# Floor on u-chart limits for overdispersed defect counts

A u-chart plots the number of defects found in a lot divided by the inspected area. If the counts are Poisson with one fixed density, the control limits close in on the centre line as the area grows. If the density itself varies from lot to lot, they stop at a finite distance from it. This distance follows from the first two moments of the count.

## Premises and conventions

1. Each lot has its own defect density $\lambda$, which applies to the whole area inspected in that lot. For an in-control process, $\lambda$ is gamma distributed with mean $u>0$ and shape $a>0$:
$$g(\lambda)=\frac{1}{\Gamma(a)}\left(\frac{a}{u}\right)^{a}\lambda^{a-1}e^{-a\lambda/u},\qquad \lambda>0.$$
2. Given $\lambda$, the count $N$ on the area $A$ is Poisson with mean $\lambda A$.
3. The parameters $u$ and $a$ are known and do not depend on $A$.
4. Each plotted point is the observed density $D=N/A$ of one lot. The limits lie $k$ standard deviations from the centre line $u$, with $k>0$. A point signals when it lies strictly outside them. A negative lower limit is replaced by zero.

## Step 1: moments of the lot density

With $t=a\lambda/u$, the $j$-th moment becomes a gamma function integral:
$$E[\lambda^j]=\left(\frac{u}{a}\right)^{j}\frac{1}{\Gamma(a)}\int_0^\infty t^{a+j-1}e^{-t}\,dt=\left(\frac{u}{a}\right)^{j}\frac{\Gamma(a+j)}{\Gamma(a)}.$$

Since $\Gamma(a+1)=a\Gamma(a)$ and $\Gamma(a+2)=a(a+1)\Gamma(a)$,
$$E[\lambda]=u,\qquad E[\lambda^2]=u^2\left(1+\frac1a\right),\qquad \operatorname{Var}(\lambda)=\frac{u^2}{a}.$$

A small shape $a$ therefore means a large relative spread between lots.

## Step 2: variance of the observed density

A Poisson variable has a variance equal to its mean, so at fixed $\lambda$
$$E[N\mid\lambda]=\lambda A,\qquad E[N^2\mid\lambda]=\lambda A+\lambda^2A^2.$$

Averaging over the lots with the moments of Step 1 gives
$$E[N]=uA,\qquad E[N^2]=uA+u^2A^2\left(1+\frac1a\right).$$

Subtracting $(E[N])^2=u^2A^2$ leaves
$$\operatorname{Var}(N)=uA+\frac{u^2A^2}{a}.$$

Because $D=N/A$, its mean is $u$ and its variance is $\operatorname{Var}(N)/A^2$:
$$\boxed{\;\sigma_D^2=\frac{u}{A}+\frac{u^2}{a}\;}$$

The first term is the counting noise within a lot. The second is the variance of the lot densities, and it does not contain $A$.

## Step 3: the floor

For every finite area $u/A>0$, hence
$$\sigma_D>\frac{u}{\sqrt a},\qquad \lim_{A\to\infty}\sigma_D=\frac{u}{\sqrt a}.$$

The floor is approached but not reached. Dividing $\sigma_D$ by it shows how close a given area comes:
$$\frac{\sigma_D}{u/\sqrt a}=\sqrt{1+\frac{a}{uA}}.$$

The two variance terms are equal when the mean count $uA$ equals $a$. To bring $\sigma_D$ down to $(1+\varepsilon)$ times the floor, with $\varepsilon>0$, set the square root equal to $1+\varepsilon$ and solve for the area:
$$A_\varepsilon=\frac{a}{u\,[(1+\varepsilon)^2-1]}.$$

Any inspection beyond $A_\varepsilon$ can lower $\sigma_D$ by less than $\varepsilon u/\sqrt a$.

## Step 4: consequences for the control limits

The upper limit obeys
$$\mathrm{UCL}=u+k\sigma_D>u\left(1+\frac{k}{\sqrt a}\right).$$

Suppose the process mean shifts from $u$ to $cu$. The mean of the plotted points then lies above the upper limit only if $c>1+k/\sqrt a$, whatever the inspected area.

The lower limit before truncation is $u-k\sigma_D$. It is positive when $k\sigma_D<u$, that is, when
$$\frac{1}{uA}+\frac1a<\frac1{k^2}.$$

If $a\le k^2$, no finite area satisfies this condition. The lower limit is then zero, and no point can signal below it. If $a>k^2$, the condition becomes $uA>ak^2/(a-k^2)$.

## Step 5: what Poisson limits do to the same lots

A chart that ignores the lot-to-lot variance uses the limits $u\pm k\sqrt{u/A}$. Their false-alarm probability tends to one as $A$ grows, as the following bound shows.

Choose any $\delta>0$ and take $A$ large enough that $k\sqrt{u/A}\le\delta$. A point inside the limits then has $|D-u|\le\delta$. Either $|D-\lambda|>\delta$, or the triangle inequality gives $|\lambda-u|\le2\delta$. Therefore
$$P(\text{inside})\le P(|\lambda-u|\le2\delta)+P(|D-\lambda|>\delta).$$

The conditional variance of $D$ is $\lambda/A$, so $E[(D-\lambda)^2]=u/A$. Chebyshev's inequality bounds the last term by $u/(A\delta^2)$, which vanishes as $A\to\infty$. The remaining term can be made as small as desired by choosing $\delta$ small, because $\lambda$ has a continuous distribution. Hence $P(\text{inside})\to0$: with enough inspected area, nearly every in-control lot signals.

## Step 6: false-alarm probabilities at finite area

The distribution of $N$ follows by averaging the Poisson probability over $g(\lambda)$:
$$P(N=n)=\frac{A^n}{n!\,\Gamma(a)}\left(\frac au\right)^a\int_0^\infty\lambda^{n+a-1}e^{-\lambda(A+a/u)}\,d\lambda.$$

The integral equals $\Gamma(n+a)\,(A+a/u)^{-(n+a)}$. With the mean count $\mu=uA$, this gives the negative binomial distribution
$$P(N=n)=\frac{\Gamma(n+a)}{n!\,\Gamma(a)}\left(\frac{a}{a+\mu}\right)^{a}\left(\frac{\mu}{a+\mu}\right)^{n}.$$

Summing it over all counts outside a pair of limits gives the false-alarm probability of that chart.

## Step 7: lowering the floor by pooling lots

Let a point be the average $\bar D$ of $q$ lots with independent densities and independent counts, each inspected over the area $A$. Variances of independent terms add, and the factor $1/q$ in the average enters squared:
$$\operatorname{Var}(\bar D)=\frac1q\left(\frac uA+\frac{u^2}{a}\right).$$

The floor of the standard deviation becomes $u/\sqrt{qa}$. More area per lot reduces the first term alone, while more lots reduce both. The price is that one point now describes $q$ lots.

## Numerical illustration: scratches after SiO₂ polishing

Consider a model polishing process with an assumed shape $a=$ 0.5 and an assumed mean scratch density $u=$ 0.01 cm$^{-2}$. One wafer provides an inspected area of 700 cm², and all wafers of a lot share the same $\lambda$. The chart uses $k=3$.

For one inspected wafer per lot, the mean count is $\mu=$ 7. The standard deviations of the observed density are:

- counting noise alone, $\sqrt{u/A}$: 0.00378 cm$^{-2}$
- full model, $\sigma_D$: 0.0146 cm$^{-2}$
- floor, $u/\sqrt a$: 0.0141 cm$^{-2}$

For $\varepsilon=$ 0.05, the required area is $A_\varepsilon=$ 488 cm², which is less than one wafer provides.

Step 3 is illustrated by plotting the standard deviation of the observed density against the inspected area per lot, with $a=$ 0.5 and $u=$ 0.01 cm$^{-2}$ held fixed. The counting noise alone keeps falling as the area grows, whereas $\sigma_D$ levels off just above the floor and has little left to lose beyond the marked area $A_\varepsilon$.

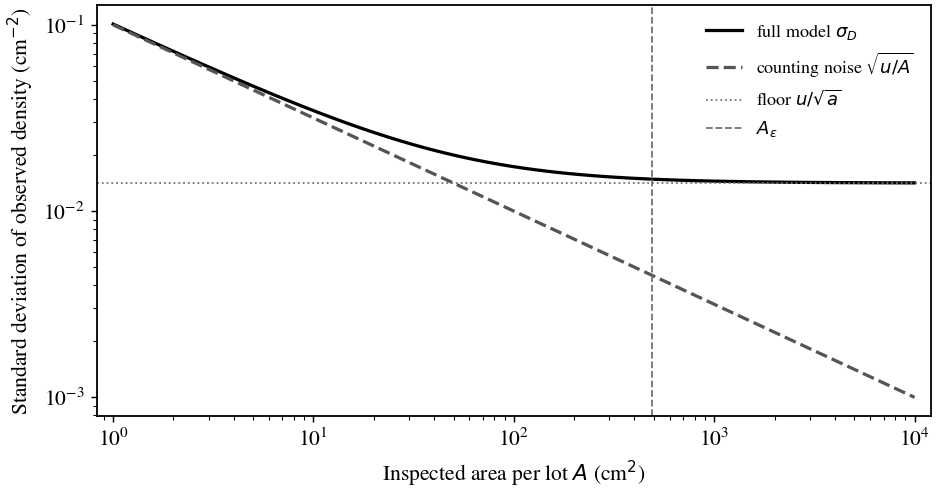

The table compares one, four and ten inspected wafers per lot. Upper limits are given in units of $u$, and false-alarm probabilities come from the negative binomial distribution.

| Wafers per lot | Mean count | Poisson UCL$/u$ | Full UCL$/u$ | Poisson false alarms (%) | Full-model false alarms (%) |
|---|---|---|---|---|---|
| 1 | 7 | 2.13 | 5.39 | 15.4 | 2.25 |
| 4 | 28 | 1.57 | 5.28 | 71.2 | 2.22 |
| 10 | 70 | 1.36 | 5.26 | 81.8 | 2.20 |

The full upper limit stays above its floor of 5.24 times $u$. The Poisson limit keeps falling, and its false-alarm probability rises from row to row of the table. With four and ten wafers the Poisson lower limit is positive, so in-control lots with few scratches signal as well.

Since $a<k^2$, the full-model chart has a lower limit of zero at every area. Pooling four independent lots per point would halve the floor of the standard deviation to 0.00707 cm$^{-2}$, which no amount of extra inspection within a single lot can achieve in this model.